Lecturer: Take a model of Al₀.₂Ga₀.₈As in which Si is a shallow donor on group-III sites and an acceptor on As sites. How does the electron density n respond if we double the total Si density N, quadruple the As₂ pressure p, or add acceptors that cannot change site?

Student: Doubling N should double n. What prevents it?

Lecturer: Site exchange. Assume dilute, fully ionized dopants, nondegenerate electrons with n far above the intrinsic density, and equilibrium with ideal As₂ vapor at fixed growth temperature and alloy composition. All densities refer to that temperature.

Moving Si from a Ga site to an As site consumes two electrons and a Ga atom and releases an As atom. Mass action makes the acceptor-to-donor ratio proportional to n²a(Ga)/a(As), where a denotes activity. The crystal fixes the product a(Ga)a(As), and a(As)² ∝ p, so the ratio is Cn² with C ∝ 1/p.

The donor and acceptor densities sum to N, and neutrality makes their difference n. Hence

n = N(1 − Cn²)/(1 + Cn²).

With nₛ = 1/√C and x = n/nₛ,

N/nₛ = x(1 + x²)/(1 − x²).

The right side rises monotonically and diverges as 1/(1 − x). So n saturates at nₛ, with a deficit nₛ − n ≈ nₛ²/N = 1/(CN) for N ≫ nₛ.

Student: Then the extra Si must be electrically inactive.

Lecturer: Every atom is ionized, but near saturation the added atoms divide almost equally between the two sites. Logarithmic differentiation gives

S = ∂ln n/∂ln N = 1/[1 + 4x²/(1 − x⁴)],

which falls from 1 at light doping to 0 at saturation. Holding S constant, we predict that doubling N multiplies n by 2^S.

Student: Arsenic supplies no electrons. Why should its pressure matter?

Lecturer: It pushes Si off As sites, and each transfer frees two electrons. Scaling N and nₛ together scales n equally, so ∂ln n/∂ln nₛ = 1 − S. Since nₛ ∝ √p, quadrupling p should multiply n by 2^(1 − S). Arsenic helps most where more Si helps least.

Student: But an added acceptor surely removes one electron.

Lecturer: It would if the Si stayed put. Lowering n moves Si back to donor sites. An added acceptor density A turns the left side of the neutrality equation into n + A, and differentiating at A = 0 gives ∂n/∂A = −S. We predict a loss of SA.

Student: Those are slopes. Do they survive finite changes?

Lecturer: Assume nₛ = 10¹⁸ cm⁻³ for the model. A light doping of N = 10¹⁷ cm⁻³ gives n = 9.81 × 10¹⁶ cm⁻³ and S = 0.963. A heavy doping of N = 10¹⁹ cm⁻³ gives n = 9.13 × 10¹⁷ cm⁻³ and S = 0.0843. Solving the neutrality equation again gives these changes in n, with our predictions in parentheses.

Doubling N:
light, +90.2% (+94.9%); heavy, +4.48% (+6.01%).

Quadrupling p:
light, +1.44% (+2.60%); heavy, +84.8% (+88.7%).

Adding A = 2 × 10¹⁶ cm⁻³:
light, −19.7% (−19.6%); heavy, −0.185% (−0.185%).

Student: The signs agree, but you overestimated every gain.

Lecturer: Because S changes along the way. Adding Si raises x and lowers S. Adding arsenic lowers x and so lowers 1 − S.

You can see n first follow N and then level off in this logarithmic plot, where the curve for the original pressure p has slope S and approaches nₛ = 10¹⁸ cm⁻³. Quadrupling p barely matters at light doping but doubles the plateau. Adding A = 2 × 10¹⁶ cm⁻³ at the original pressure lowers n at light doping but leaves the plateau unchanged.

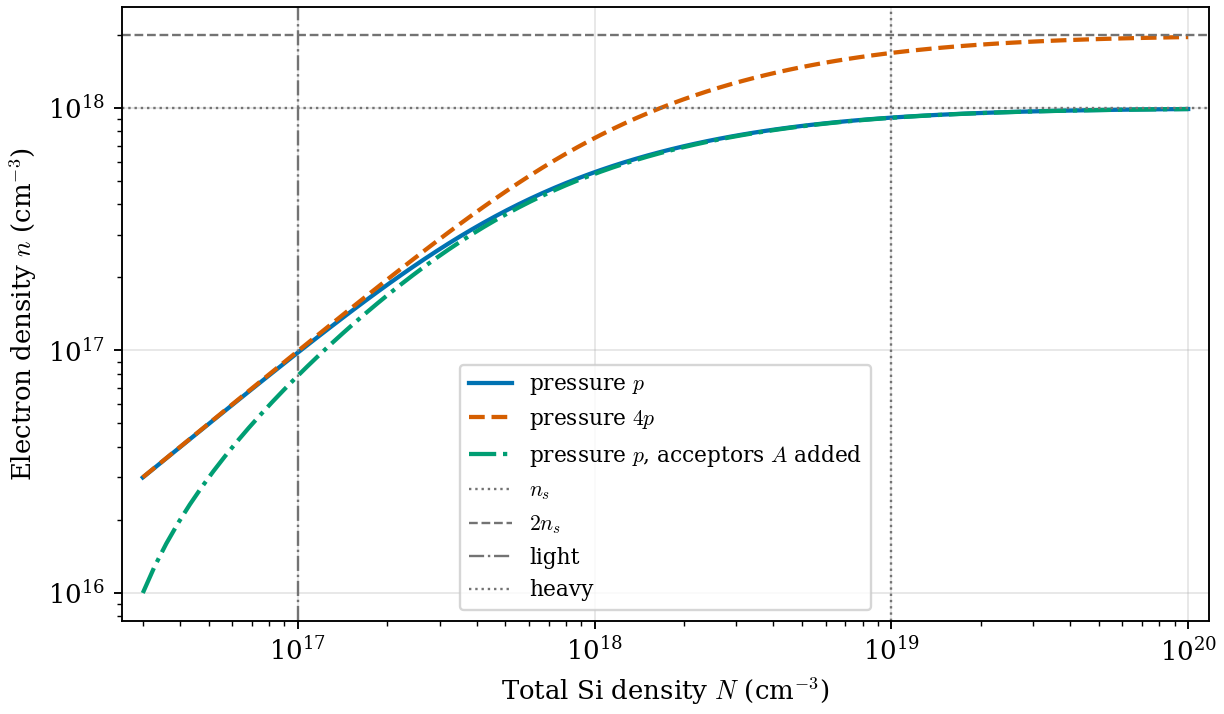

